# Appendix: Shear-lag stress build-up from the edges of a bonded film strip

## 1. Geometry, conventions and premises

A film strip of thickness $h$ occupies $-L\le x\le L$ and is long in the $y$ direction. It is bonded to a compliant layer of thickness $t$, which is bonded to a rigid base. The coordinate $z$ is measured upward from the base, so that the layer fills $0\le z\le t$. Tensile stress is positive. A prime on a field denotes $d/dx$, whereas $E'$ denotes the plane-strain modulus defined below.

In the reference state the film carries a uniform equi-biaxial stress $\sigma_{xx}=\sigma_{yy}=\sigma_0$ and the layer is free of shear. Tractions on the end faces $x=\pm L$ hold the film in this state. At time zero these tractions are removed. All displacements are measured from the reference state. The premises are as follows.

1. The film is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Its top face is free of traction, and $\sigma_{zz}=0$ in it.
2. The strip does not change its length along $y$, so the change of strain $\Delta\varepsilon_{yy}$ is zero.
3. The displacement $u(x)$ along $x$ is uniform through the film thickness, and the film stays flat.
4. The layer is isotropic and responds elastically with shear modulus $G$. In its force balance along $x$ the normal stress is dropped, and in its shear strain the slope of the vertical displacement is dropped.
5. Strains are small, the bonds do not slip, and the resultant normal force on each end face is zero after release.

Section 6 estimates the film shear dropped in premise 3 and the terms dropped in premise 4; the flatness of the film is assumed. Section 7 derives the time window in which a viscoelastic layer can be treated as elastic.

## 2. Film and layer relations

**Film modulus.** Hooke's law for the changes from the reference state, with $\Delta\sigma_{zz}=0$, reads

$$\Delta\varepsilon_{xx}=\frac{\Delta\sigma_{xx}-\nu\,\Delta\sigma_{yy}}{E},\qquad \Delta\varepsilon_{yy}=\frac{\Delta\sigma_{yy}-\nu\,\Delta\sigma_{xx}}{E}=0 .$$

The second relation gives $\Delta\sigma_{yy}=\nu\,\Delta\sigma_{xx}$. Inserting this in the first gives $\Delta\varepsilon_{xx}=(1-\nu^2)\Delta\sigma_{xx}/E$. Since $\Delta\varepsilon_{xx}=u'$, the stress $\sigma\equiv\sigma_{xx}$ is

$$\sigma(x)=\sigma_0+E'u'(x),\qquad E'=\frac{E}{1-\nu^2}. \tag{1}$$

The plane-strain modulus thus governs the release along $x$, although the initial stress is biaxial.

**Layer shear.** Equilibrium in the layer along $x$ is $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$. With the first term dropped, $\sigma_{xz}$ does not depend on $z$; call it $\tau(x)$. With the vertical slope dropped, $\tau=G\,\partial_z u_x$, so the layer displacement $u_x$ is linear in $z$. It vanishes at the base and equals $u(x)$ at the film. Hence

$$u_x(x,z)=u(x)\frac{z}{t},\qquad \tau(x)=\frac{G}{t}\,u(x). \tag{2}$$

**Film equilibrium.** The film exerts the traction $+\tau$ on the top of the layer, and the layer exerts $-\tau$ on the film. For a film element between $x$ and $x+dx$, per unit length along $y$,

$$h\,\sigma(x+dx)-h\,\sigma(x)-\tau(x)\,dx=0 .$$

Division by $dx$ and the limit $dx\to0$ give

$$h\,\sigma'(x)=\tau(x). \tag{3}$$

## 3. Boundary-value problem and its solution

Inserting (1) and (2) in (3) and using the uniformity of $\sigma_0$ gives

$$hE'u''=\frac{G}{t}u .$$

With the length

$$l=\sqrt{\frac{E'ht}{G}} \tag{4}$$

this becomes

$$l^2u''=u . \tag{5}$$

Its general solution is $u=A\sinh(x/l)+B\cosh(x/l)$. The zero end force requires $\sigma(\pm L)=0$, or $u'(\pm L)=-\sigma_0/E'$. Written out, the two conditions are

$$\frac{A}{l}\cosh\frac Ll\pm\frac{B}{l}\sinh\frac Ll=-\frac{\sigma_0}{E'} .$$

Their difference gives $B=0$, because $\sinh(L/l)>0$. Their sum gives $A=-\sigma_0l/[E'\cosh(L/l)]$. The displacement is therefore

$$u(x)=-\frac{\sigma_0l}{E'}\,\frac{\sinh(x/l)}{\cosh(L/l)} . \tag{6}$$

Differentiation and use of (1) give the stress build-up from the edges:

$$\boxed{\;\sigma(x)=\sigma_0\left[1-\frac{\cosh(x/l)}{\cosh(L/l)}\right],\qquad l=\sqrt{\frac{E'ht}{G}}\;} \tag{7}$$

The stress along the strip follows from $\Delta\sigma_{yy}=\nu\Delta\sigma_{xx}$:

$$\sigma_{yy}(x)=\sigma_0\left[1-\nu\,\frac{\cosh(x/l)}{\cosh(L/l)}\right]. \tag{8}$$

At the edges $\sigma_{xx}$ is zero while $\sigma_{yy}=(1-\nu)\sigma_0$. A free edge thus releases the stress normal to it and lowers the stress parallel to it by the fraction $\nu$.

The interface shear follows from (3) and (7):

$$\tau(x)=-\frac{h\sigma_0}{l}\,\frac{\sinh(x/l)}{\cosh(L/l)} . \tag{9}$$

For compressive $\sigma_0<0$, both $u$ and $\tau$ are positive at $x>0$: the film expands outward and drags the top of the layer with it. The magnitude of $\tau$ grows from zero at the centre to

$$|\tau(L)|=\frac{h|\sigma_0|}{l}\tanh\frac Ll . \tag{10}$$

Integrating (3) from the centre to the edge gives $h\sigma(0)=-\int_0^L\tau\,dx$. The shear over half the strip carries the full film force at the centre.

## 4. Energy, uniqueness and mean stress

The solution can also be obtained by minimising energy. During release the film stress does the work $\int(\sigma_0+E'\varepsilon)\,d\varepsilon=\sigma_0u'+\tfrac12E'u'^2$ per unit volume. The component $\sigma_{yy}$ does no work because $\Delta\varepsilon_{yy}=0$. The layer stores $\tfrac12G(u/t)^2$ per unit volume. Per unit length along $y$, the energy relative to the reference state is

$$\Pi[u]=\int_{-L}^{L}\left[h\sigma_0u'+\frac{hE'}2u'^2+\frac{G}{2t}u^2\right]dx . \tag{11}$$

Replace $u$ by $u+w$, where $w(x)$ is a smooth function with free end values. After integration by parts, the part linear in $w$ is

$$\Big[h(\sigma_0+E'u')\,w\Big]_{-L}^{L}-\int_{-L}^{L}\left(hE'u''-\frac Gt u\right)w\,dx .$$

It vanishes for (6), by the end conditions and by (5). What remains is

$$\Pi[u+w]-\Pi[u]=\frac12\int_{-L}^{L}\left(hE'w'^2+\frac Gt w^2\right)dx ,$$

which is positive unless $w=0$. The solution (6) is thus the unique minimum.

To evaluate the minimum, multiply $hE'u''=Gu/t$ by $u$ and integrate by parts:

$$\int_{-L}^{L}\left(hE'u'^2+\frac Gt u^2\right)dx=hE'\big[u'u\big]_{-L}^{L}=-2h\sigma_0u(L).$$

The last step uses $u'(\pm L)=-\sigma_0/E'$ and $u(-L)=-u(L)$. The linear term in (11) contributes $2h\sigma_0u(L)$. Adding half of the preceding integral leaves $h\sigma_0u(L)$, so

$$\Pi_{\min}=-\frac{h\sigma_0^2l}{E'}\tanh\frac Ll . \tag{12}$$

If the layer offered no resistance, minimisation of the film terms would give $u'=-\sigma_0/E'$ everywhere and $\Pi=-h\sigma_0^2L/E'$. The released fraction of this energy is

$$f=\frac lL\tanh\frac Ll . \tag{13}$$

The mean stress follows by integrating (7):

$$\bar\sigma=\frac1{2L}\int_{-L}^{L}\sigma\,dx=\sigma_0\left[1-\frac lL\tanh\frac Ll\right]=\sigma_0(1-f). \tag{14}$$

The fractional loss of mean stress therefore equals the released fraction of the energy.

## 5. Wide strips, narrow strips and the half-stress distance

Let $d=L-x$ be the distance from the right edge. Writing the hyperbolic cosines as exponentials gives the identity

$$\frac{\cosh[(L-d)/l]}{\cosh(L/l)}=\frac{e^{-d/l}+e^{-(2L-d)/l}}{1+e^{-2L/l}} . \tag{15}$$

For $L/l\to\infty$ at fixed $d/l$, the right side tends to $e^{-d/l}$, and

$$\sigma\to\sigma_0\left(1-e^{-d/l}\right). \tag{16}$$

In this limit $l$ is the decay length of the edge disturbance.

For $L/l\to0$, expansion of both hyperbolic cosines to second order gives

$$\sigma(x)\simeq\sigma_0\,\frac{L^2-x^2}{2l^2} . \tag{17}$$

The central stress then falls as the square of the strip width.

The stress reaches $\sigma_0/2$ where $\cosh(x/l)=\tfrac12\cosh(L/l)$. A real solution requires $\cosh(L/l)\ge2$. The distance of this point from the nearer edge is

$$d_{1/2}=L-l\,\operatorname{arcosh}\left[\tfrac12\cosh\frac Ll\right]. \tag{18}$$

By (16), it tends to $l\ln2$ for a wide strip.

The normalised stress $\sigma/\sigma_0$ from (7) is plotted against $x/L$ for strips with $L/l=1$, 2, 4 and 10. The widest strip keeps nearly the full stress over a broad central region and loses it only near the edges, whereas the strip with $L/l=1$ stays below $\sigma_0/2$ everywhere.

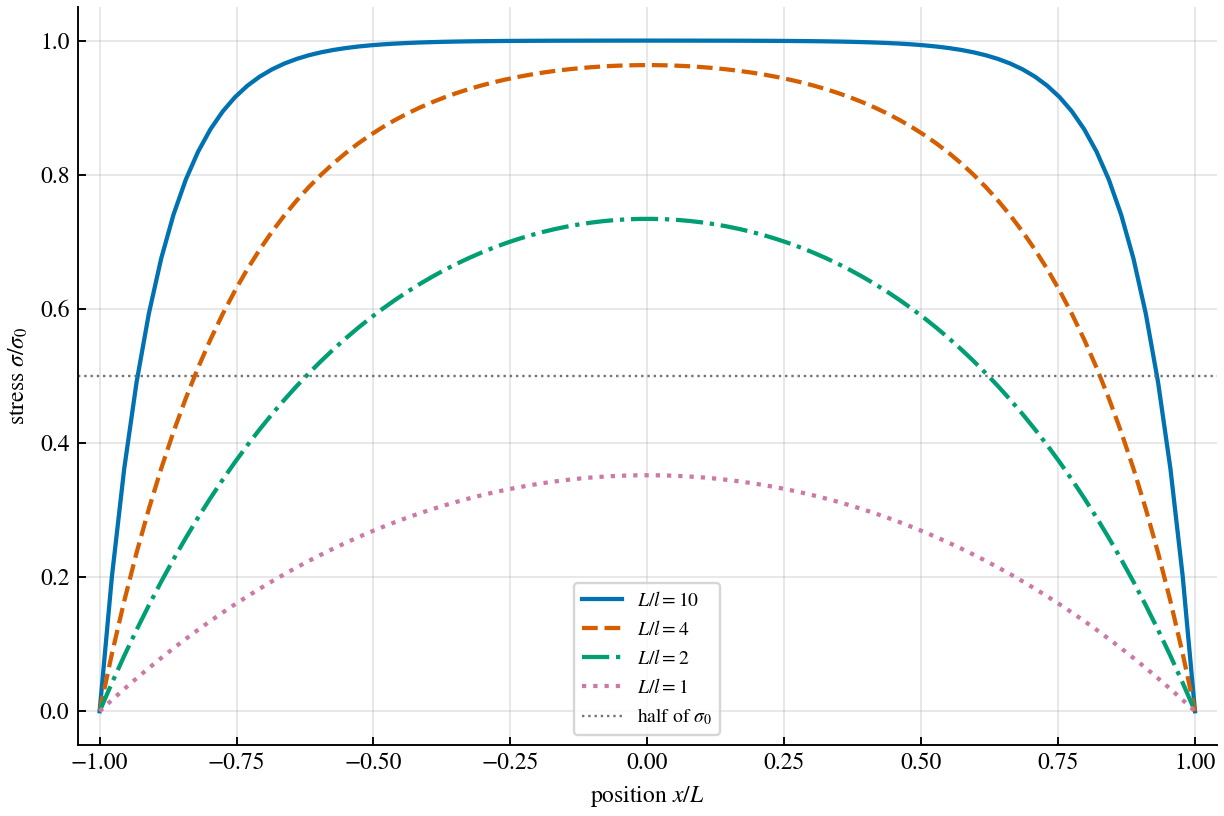

## 6. Size of the dropped terms

The following estimates evaluate the dropped terms in the field found above. In the layer they take $\sigma_{zz}=0$ and a Poisson ratio $\nu_l$ with $0\le\nu_l\le\tfrac12$.

**Normal force in the layer.** By (2), the layer has the in-plane strain $u'z/t$. Its plane-strain modulus is $2G(1+\nu_l)/(1-\nu_l^2)=2G/(1-\nu_l)$, which is at most $4G$. Integration over $z$ gives a normal force of magnitude at most $2Gt|u'|$. Relative to the change of film force, $hE'u'$, this is at most

$$\frac{2Gt}{hE'}=\frac{2t^2}{l^2} . \tag{19}$$

**Vertical slope in the layer.** Plane strain with $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-\nu_l\varepsilon_{xx}/(1-\nu_l)$. Integration from the base gives the vertical displacement $-\nu_lu'z^2/[2t(1-\nu_l)]$. Its slope is largest in magnitude at $z=t$, where (5) turns it into $-\nu_l\,t\,u/[2(1-\nu_l)l^2]$. Relative to the retained shear strain $u/t$, its magnitude is at most $t^2/(2l^2)$, because $\nu_l/(1-\nu_l)\le1$.

**Shear of the film.** Let $\zeta$ be the height above the film's lower face. With $\sigma_{xx}$ uniform through the film, equilibrium and the free top face give $\sigma_{xz}=\tau(1-\zeta/h)$. The film's shear modulus is $G_f=E/[2(1+\nu)]=E'(1-\nu)/2$. With the vertical slope dropped, the displacements of the top and bottom faces differ by $\tau h/(2G_f)$. Relative to $u=\tau t/G$, this is

$$\frac{Gh}{2G_ft}=\frac{h^2}{(1-\nu)l^2} . \tag{20}$$

The three ratios tend to zero when $t/l\to0$ and $h/l\to0$. Since $l^2/(ht)=E'/G$, both conditions together require a film much stiffer than the layer.

At the end faces the linear profile of $\sigma_{xz}$ has the resultant $\tau(L)h/2$, whereas a free face carries no shear. The model thus meets the condition on the normal force but not the pointwise condition on shear. Equation (7) accordingly describes the stress averaged over the film thickness, and (10) is the edge value of the shear-lag field.

## 7. Short times on a viscoelastic layer

Let the layer now be a Maxwell material with shear modulus $G$, viscosity $\eta$ and relaxation time $\tau_M=\eta/G$. With $s$ the time since release and a dot for $\partial/\partial s$, its shear obeys

$$\frac{\dot u}{t}=\frac{\dot\tau}{G}+\frac{\tau}{\eta} .$$

The sudden release at $s=0$ produces a finite jump. The viscous term contributes nothing to it, so the stress just after release is (7). For $s>0$, insert $\tau=h\sigma'$, differentiate with respect to $x$, and use $\dot\sigma=E'\dot u'$:

$$\dot\sigma=l^2\dot\sigma''+\frac{l^2}{\tau_M}\sigma'',\qquad \sigma(\pm L,s)=0. \tag{21}$$

The stress is even in $x$. It can be expanded in the functions $\cos k_nx$ with $k_n=(n+\tfrac12)\pi/L$ and $n=0,1,2,\dots$, which form a complete orthogonal set for even square-integrable functions on the strip:

$$\sigma(x,s)=\sum_{n=0}^{\infty}a_n(s)\cos k_nx .$$

Multiply (21) by $\cos k_nx$ and integrate twice by parts. The boundary terms vanish because $\sigma$ and $\cos k_nx$ are zero at $\pm L$. The result is

$$(1+l^2k_n^2)\,\dot a_n=-\frac{l^2k_n^2}{\tau_M}\,a_n .$$

Each amplitude therefore decays as

$$a_n(s)=a_n(0)\,e^{-r_ns},\qquad r_n=\frac1{\tau_M}\,\frac{l^2k_n^2}{1+l^2k_n^2}<\frac1{\tau_M} . \tag{22}$$

The initial amplitudes follow from $\sigma-l^2\sigma''=\sigma_0$, which (7) satisfies. Projection on $\cos k_nx$, with $\sin k_nL=(-1)^n$, gives

$$a_n(0)=\frac{2\sigma_0(-1)^n}{k_nL\,(1+l^2k_n^2)} . \tag{23}$$

Let $\|\cdot\|$ denote the root-mean-square value over the strip. By orthogonality, its square is half the sum of the squared amplitudes. Each amplitude changes by the fraction $1-e^{-r_ns}$, which by (22) is at most $1-e^{-s/\tau_M}$. Hence

$$\frac{\|\sigma(\cdot,s)-\sigma(\cdot,0)\|}{\|\sigma(\cdot,0)\|}\le1-e^{-s/\tau_M}\le\frac s{\tau_M} . \tag{24}$$

This bound gives short times a definite meaning: for $s\ll\tau_M$, the elastic profile (7) holds in the root-mean-square sense, whatever the ratio $L/l$.

## 8. Numerical illustration: strained SiGe island on a model polymer layer

Consider a model SiGe island, long along $y$, with thickness $h=$ 50 nm and half-width $L=$ 5 µm. The polymer layer has thickness $t=$ 200 nm. The film is assigned an assumed Young's modulus of 150 GPa, an assumed Poisson ratio of 0.25 and an assumed equi-biaxial compressive elastic strain of magnitude 0.5 %. The polymer is assigned an assumed shear modulus of 1 GPa and an assumed relaxation time of 10 s. The results below belong to this model.

The initial stress is $\sigma_0=-E\,|\varepsilon_0|/(1-\nu)$, with $|\varepsilon_0|$ the strain magnitude, which gives −1 GPa. The plane-strain modulus is 160 GPa. Equation (4) then gives

$l=$ 1.26 µm and $L/l=$ 3.95.

Equations (7) and (8) give the stresses across the island:

| $x/L$ | $\sigma_{xx}$ (GPa) | $\sigma_{yy}$ (GPa) |
|---|---|---|
| 0 | −0.962 | −0.990 |
| 1/2 | −0.859 | −0.965 |
| 3/4 | −0.627 | −0.907 |
| 1 | 0 | −0.750 |

The central stress is 96.2 % of $\sigma_0$, and the mean stress is 74.7 % of it. The half-stress point lies 0.878 µm from each edge. Each edge moves outward by 7.90 nm. The interface shear there is 39.5 MPa, and the corresponding shear strain in the polymer is 3.95 %.

The estimates of Section 6 are at most 5 % for the normal force in the layer, at most 1.25 % for the vertical slope, and 0.208 % for the shear of the film. At $s=$ 0.1 s after release, (24) bounds the relative root-mean-square change of the stress profile by 0.995 %. Summation of the modes (22) and (23) gives a change of 0.168 %.